\section*{Interband momentum matrix element and the parallel-band edge}

\subsection*{1. Premises and conventions}

\begin{itemize}
\item Independent electrons of mass $m$ and charge $-e$, with $e>0$. SI units. Zero temperature, two spin states per orbital.
\item The potential is local and has one Fourier pair,
\begin{equation}
V(\mathbf r)=V_G\,e^{i\mathbf G\cdot\mathbf r}+V_G^{*}\,e^{-i\mathbf G\cdot\mathbf r},\qquad V_G\neq 0 .
\end{equation}
Its mean is zero, which fixes the zero of energy.
\item Two-wave model: each Bloch state is a combination of the normalised plane waves $|\mathbf k\rangle$ and $|\mathbf k-\mathbf G\rangle$.
\item Light is a weak uniform field at frequency $\omega>0$. Its wave vector is set to zero, so transitions are vertical.
\item Scattering is left out: levels are sharp.
\end{itemize}

Split the wave vector into parts along and across $\mathbf G$, with $\hat{\mathbf G}=\mathbf G/G$:
\begin{equation}
\mathbf k=\left(\tfrac{G}{2}+\kappa\right)\hat{\mathbf G}+\mathbf q,\qquad \mathbf q\perp\mathbf G .
\end{equation}
The zone face is the plane $\kappa=0$. The potential varies along $\mathbf G$ alone, so $\mathbf q$ is conserved and ranges over a whole plane. Wave vectors that differ by $\mathbf G$ are equivalent, so $-G/2\le\kappa<G/2$ counts each Bloch vector once. This range contains both sides of the face, and the pair $\pm\mathbf G$ is thereby counted once.

\subsection*{2. Bands}

Define
\begin{equation}
\lambda=\frac{\hbar^2}{2m}\left(\frac G2\right)^2,\qquad
\eta=\frac{\hbar^2G\kappa}{2m},\qquad
\bar\varepsilon=\lambda+\frac{\hbar^2(\kappa^2+q^2)}{2m}.
\end{equation}
The two kinetic energies are
\begin{equation}
\frac{\hbar^2}{2m}\left[\left(\kappa\pm\tfrac G2\right)^2+q^2\right]=\bar\varepsilon\pm\eta ,
\end{equation}
with the upper sign for $|\mathbf k\rangle$. Since $\langle\mathbf k|V|\mathbf k-\mathbf G\rangle=V_G$, the Hamiltonian in the basis $(|\mathbf k\rangle,|\mathbf k-\mathbf G\rangle)$ is
\begin{equation}
H=\bar\varepsilon\,\mathbf 1+\begin{pmatrix}\eta&V_G\\V_G^{*}&-\eta\end{pmatrix}.
\end{equation}
The last matrix has zero trace and determinant $-(\eta^2+|V_G|^2)$. Hence
\begin{equation}
E_\pm=\bar\varepsilon\pm s,\qquad s=\sqrt{\eta^2+|V_G|^2},\qquad E_+-E_-=2s .
\label{bands}
\end{equation}
The transverse energy $\hbar^2q^2/2m$ enters both bands equally. The splitting therefore depends on $\kappa$ and not on $\mathbf q$: along any line parallel to the face the two bands are parallel. The smallest splitting, $2|V_G|$, is reached on the whole plane $\kappa=0$.

\subsection*{3. Interband momentum element}

The momentum operator is diagonal in plane waves, with values $\hbar\mathbf k$ and $\hbar(\mathbf k-\mathbf G)$. With $\sigma_z=\mathrm{diag}(1,-1)$,
\begin{equation}
\mathbf p=\hbar\left(\mathbf k-\tfrac12\mathbf G\right)\mathbf 1+\tfrac12\hbar\mathbf G\,\sigma_z .
\end{equation}
Let $|+\rangle$ and $|-\rangle$ be the normalised eigenvectors (conduction and valence). They are orthogonal, so the unit-matrix term drops out:
\begin{equation}
\mathbf p_{cv}=\langle+|\mathbf p|-\rangle=\tfrac12\hbar\mathbf G\,\langle+|\sigma_z|-\rangle .
\end{equation}
The element is along $\mathbf G$. To find its size, insert the complete set $|+\rangle,|-\rangle$ into $\langle-|\sigma_z^2|-\rangle=1$:
\begin{equation}
|\langle+|\sigma_z|-\rangle|^2=1-\langle-|\sigma_z|-\rangle^2 .
\end{equation}
At fixed $\bar\varepsilon$ and $V_G$, $\partial H/\partial\eta=\sigma_z$. The Hellmann--Feynman theorem gives
\begin{equation}
\langle-|\sigma_z|-\rangle=\frac{\partial(-s)}{\partial\eta}=-\frac{\eta}{s}.
\end{equation}
Thus $|\langle+|\sigma_z|-\rangle|^2=1-\eta^2/s^2=|V_G|^2/s^2$, and
\begin{equation}
\boxed{\;|\mathbf p_{cv}|=\frac{\hbar G|V_G|}{2s}=\frac{\hbar G\,|V_G|}{E_+-E_-}\;}
\label{pcv}
\end{equation}
On the face $E_+-E_-=2|V_G|$, so $|\mathbf p_{cv}|=\hbar G/2$, whatever the size of $V_G\neq0$.

\paragraph{Check by curvature.} Expanding (\ref{bands}) about $\kappa=0$ gives
\begin{equation}
\frac1{\hbar^2}\left.\frac{\partial^2E_+}{\partial\kappa^2}\right|_{0}
=\frac1m+\frac{\hbar^2G^2}{4m^2|V_G|}.
\end{equation}
Second-order $\mathbf k\cdot\mathbf p$ theory for two bands gives $1/m+2|\mathbf p_{cv}|^2/(m^2\,2|V_G|)$ at the same point. With $|\mathbf p_{cv}|=\hbar G/2$ the two agree.

\subsection*{4. Absorption and conductivity}

Take the total field in the metal as $\hat{\mathbf e}\,E_0\cos\omega t$, with vector potential $\mathbf A=-\hat{\mathbf e}(E_0/\omega)\sin\omega t$. The coupling linear in the field is $(e/m)\mathbf A\cdot\mathbf p$. The sine contains $e^{-i\omega t}$ with a coefficient of modulus $1/2$. Fermi's golden rule then gives, for one occupied lower state and an empty upper state, the rate
\begin{equation}
\frac{2\pi}{\hbar}\left(\frac{eE_0}{2m\omega}\right)^2|\hat{\mathbf e}\cdot\mathbf p_{cv}|^2\,\delta(E_+-E_--\hbar\omega).
\end{equation}
Each transition absorbs $\hbar\omega$. The absorbed power per volume equals $\tfrac12\sigma_1E_0^2$, where $\sigma_1$ is the real part of the conductivity. Summing over spin and wave vector,
\begin{equation}
\sigma_1(\omega)=\frac{\pi e^2}{m^2\omega}\,\frac{2}{(2\pi)^3}\int d\kappa\,d^2q\;|\hat{\mathbf e}\cdot\mathbf p_{cv}|^2\,\delta(2s-\hbar\omega),
\label{kubo}
\end{equation}
where the integral runs over wave vectors with $E_-<E_F<E_+$. This is the interband part.

\paragraph{Matrix element.} Under the delta function $2s=\hbar\omega$. With $\theta$ the angle between $\hat{\mathbf e}$ and $\mathbf G$, (\ref{pcv}) gives
\begin{equation}
|\hat{\mathbf e}\cdot\mathbf p_{cv}|^2=\frac{\hbar^2G^2|V_G|^2\cos^2\theta}{(\hbar\omega)^2}.
\end{equation}

\paragraph{Integral over $\kappa$.} For $\hbar\omega>2|V_G|$ the condition $2s=\hbar\omega$ has the roots $\pm\kappa_0$, with
\begin{equation}
\frac{\hbar^2G\kappa_0}{2m}=\tfrac12\sqrt{(\hbar\omega)^2-4|V_G|^2}.
\label{kappa0}
\end{equation}
Both lie in the allowed range if $\kappa_0<G/2$, that is, if $(\hbar\omega)^2<16\lambda^2+4|V_G|^2$. The slope of the splitting at a root has modulus
\begin{equation}
\left|\frac{d(2s)}{d\kappa}\right|=\frac{2\eta}{s}\,\frac{\hbar^2G}{2m}
=\frac{\hbar^2G}{m}\,\frac{\sqrt{(\hbar\omega)^2-4|V_G|^2}}{\hbar\omega},
\end{equation}
evaluated at $+\kappa_0$. The two roots together give
\begin{equation}
\int d\kappa\,\delta(2s-\hbar\omega)=\frac{2m\,\hbar\omega}{\hbar^2G\sqrt{(\hbar\omega)^2-4|V_G|^2}} .
\label{kint}
\end{equation}

\paragraph{Integral over $\mathbf q$.} Let
\begin{equation}
F(\omega)=E_F-\lambda-\frac{\hbar^2\kappa_0^2}{2m}
=E_F-\lambda-\frac{(\hbar\omega)^2-4|V_G|^2}{16\lambda},
\end{equation}
where the last step uses (\ref{kappa0}) and $\lambda=\hbar^2G^2/8m$. The occupation condition becomes
\begin{equation}
F-\tfrac12\hbar\omega<\frac{\hbar^2q^2}{2m}<F+\tfrac12\hbar\omega .
\end{equation}
If $F\ge\hbar\omega/2$ this is a full ring, with area
\begin{equation}
\pi\,\frac{2m}{\hbar^2}\left[\left(F+\tfrac12\hbar\omega\right)-\left(F-\tfrac12\hbar\omega\right)\right]=\frac{2\pi m\,\hbar\omega}{\hbar^2}.
\label{ring}
\end{equation}
The Fermi energy has dropped out. In general the area is this value times
\begin{equation}
w(\omega)=\frac{[F+\hbar\omega/2]_+-[F-\hbar\omega/2]_+}{\hbar\omega},\qquad [x]_+=\max(x,0).
\end{equation}

\paragraph{Result for one pair $\pm\mathbf G$.} Putting the three factors into (\ref{kubo}),
\begin{equation}
\boxed{\;\sigma_1(\omega)=w(\omega)\,\frac{e^2G\cos^2\theta}{\pi\hbar}\,
\frac{|V_G|^2}{\hbar\omega\sqrt{(\hbar\omega)^2-4|V_G|^2}}\;}
\label{sigma}
\end{equation}
for $2|V_G|<\hbar\omega<\sqrt{16\lambda^2+4|V_G|^2}$. Below $2|V_G|$ the delta function has no root and this contribution is zero. Light polarised parallel to the face has $\cos\theta=0$ and is not absorbed by this pair.

\subsection*{5. The edge and the role of the Fermi level}

Write $x=\hbar\omega-2|V_G|$ and let $x\to0^+$. Then
\begin{equation}
(\hbar\omega)^2-4|V_G|^2=x\,(4|V_G|+x)\to4|V_G|\,x,
\end{equation}
and (\ref{sigma}) becomes
\begin{equation}
\sigma_1\to w_0\,\frac{e^2G\cos^2\theta}{4\pi\hbar}\sqrt{\frac{|V_G|}{\hbar\omega-2|V_G|}} .
\label{edge}
\end{equation}
Here $w_0$ is the limit of $w$. At the edge $F=E_F-\lambda$, which gives three cases.
\begin{itemize}
\item $E_F>\lambda+|V_G|$: both bands cut the Fermi level on the face. The ring is full and $w_0=1$.
\item $\lambda-|V_G|<E_F<\lambda+|V_G|$: the upper band is empty on the face. The ring becomes a disc and
\begin{equation}
w_0=\frac{E_F-\lambda+|V_G|}{2|V_G|},\qquad 0<w_0<1 .
\end{equation}
The inverse-square-root divergence remains, with reduced weight.
\item $E_F<\lambda-|V_G|$: the lower band is empty on the face and, by continuity, in a layer around it. There $w=0$, and the edge is absent.
\end{itemize}
For $\cos\theta\neq0$ the divergence thus requires occupied lower states on the face. The stronger condition $E_F>\lambda+|V_G|$ gives it full weight, independent of $E_F$.

\paragraph{Range of full weight.} For $E_F>\lambda+|V_G|$, the condition $F\ge\hbar\omega/2$ reads
\begin{equation}
(\hbar\omega+4\lambda)^2\le16\lambda E_F+4|V_G|^2 ,
\end{equation}
after multiplication by $16\lambda$. So $w=1$ up to
\begin{equation}
\hbar\omega_1=2\sqrt{4\lambda E_F+|V_G|^2}-4\lambda ,
\label{w1}
\end{equation}
provided that $\kappa_0<G/2$ still holds there.

\subsection*{6. A star of planes and the finite weight of the peak}

In a cubic crystal let $N$ symmetry-related vectors $\mathbf G$ share one $|V_G|$. Further premise: each pair $\pm\mathbf G$ contributes as if it were alone, and contributions add. The tensor $\sum_{\mathbf G}\hat G_i\hat G_j$ has cubic symmetry, so it is a multiple of $\delta_{ij}$. Its trace is $N$, so it equals $(N/3)\delta_{ij}$. There are $N/2$ pairs, hence $\sum\cos^2\theta=N/6$ over pairs. With $w=1$,
\begin{equation}
\sigma_1(\omega)=\frac{Ne^2G}{6\pi\hbar}\,\frac{|V_G|^2}{\hbar\omega\sqrt{(\hbar\omega)^2-4|V_G|^2}} .
\label{star}
\end{equation}
The singularity is integrable. For $u>2|V_G|$,
\begin{equation}
\frac{d}{du}\arccos\frac{2|V_G|}{u}=\frac{2|V_G|}{u\sqrt{u^2-4|V_G|^2}} .
\end{equation}
The mean of (\ref{star}) over a photon-energy window of width $\Delta$ that starts at the edge is therefore
\begin{equation}
\bar\sigma_1=\frac{Ne^2G|V_G|}{12\pi\hbar\,\Delta}\,\arccos\frac{2|V_G|}{2|V_G|+\Delta},
\label{mean}
\end{equation}
if the window ends below $\hbar\omega_1$. This number is finite although $\sigma_1$ diverges at the lower end.

\subsection*{7. Illustration: one infrared and one visible peak}

Take a model fcc contact metal with an assumed cubic lattice constant $a=0.50$ nm and an assumed 4 conduction electrons per atom. The Fourier coefficients are assumed as well: $|V_{111}|=0.40$ eV and $|V_{200}|=1.10$ eV. The Fermi energy is assumed to be that of free electrons at the same density. The results belong to this model.

An fcc cube holds four atoms. With $Z$ conduction electrons per atom, $n=4Z/a^3$ and
\begin{equation}
E_F=\frac{\hbar^2}{2m}(3\pi^2n)^{2/3}=9.26\ \mathrm{eV}.
\end{equation}
The two stars have $G_{111}=2\pi\sqrt3/a$ with $N=8$, and $G_{200}=4\pi/a$ with $N=6$. The edge wavelength in vacuum is $hc/(2|V_G|)$. The window width is $\Delta=0.10$ eV.

\begin{center}
\begin{tabular}{lcc}
 & $\{111\}$ & $\{200\}$\\ \hline
$|\mathbf p_{cv}|/\hbar=G/2$ on the face (nm$^{-1}$) & 10.9 & 12.6\\
$\lambda$ (eV) & 4.51 & 6.02\\
$\lambda+|V_G|$ (eV) & 4.91 & 7.12\\
edge $2|V_G|$ (eV) & 0.800 & 2.20\\
edge wavelength (nm) & 1550 & 564\\
$\hbar\omega_1$ from (\ref{w1}) (eV) & 7.82 & 5.87\\
$\bar\sigma_1$ from (\ref{mean}) ($10^6$ S/m) & 2.14 & 3.17\\
\end{tabular}
\end{center}

For both stars $\lambda+|V_G|$ lies below $E_F$, so both edges have $w_0=1$. Let visible light mean vacuum wavelengths from 380 to 780 nm. The $\{111\}$ edge then lies in the infrared and the $\{200\}$ edge in the visible.

Close to its edge each star follows the inverse-square-root law; farther up, the full conductivity falls below it, sooner for $\{111\}$, which has the smaller $|V_G|$. The figure shows $\sigma_1$ from (\ref{star}) and its limit (\ref{edge}), summed over the pairs of the star, against the photon energy measured from the star's own edge. Held fixed are $w=1$, $a=0.50$ nm, $|V_{111}|=0.40$ eV and $|V_{200}|=1.10$ eV.

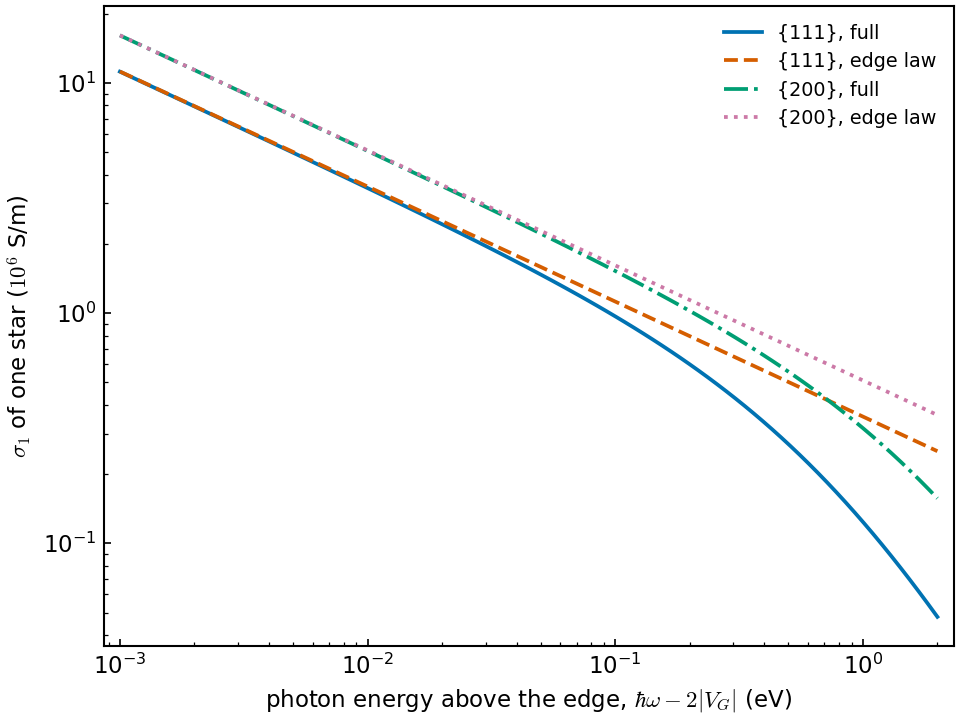

Each $\bar\sigma_1$ in the table is the contribution of its own star. In the window above the $\{200\}$ edge the $\{111\}$ star is still at full weight. Integrating (\ref{star}) for $\{111\}$ across that window adds $0.0761\times10^6$ S/m to the mean. The summed interband mean there is $3.25\times10^6$ S/m.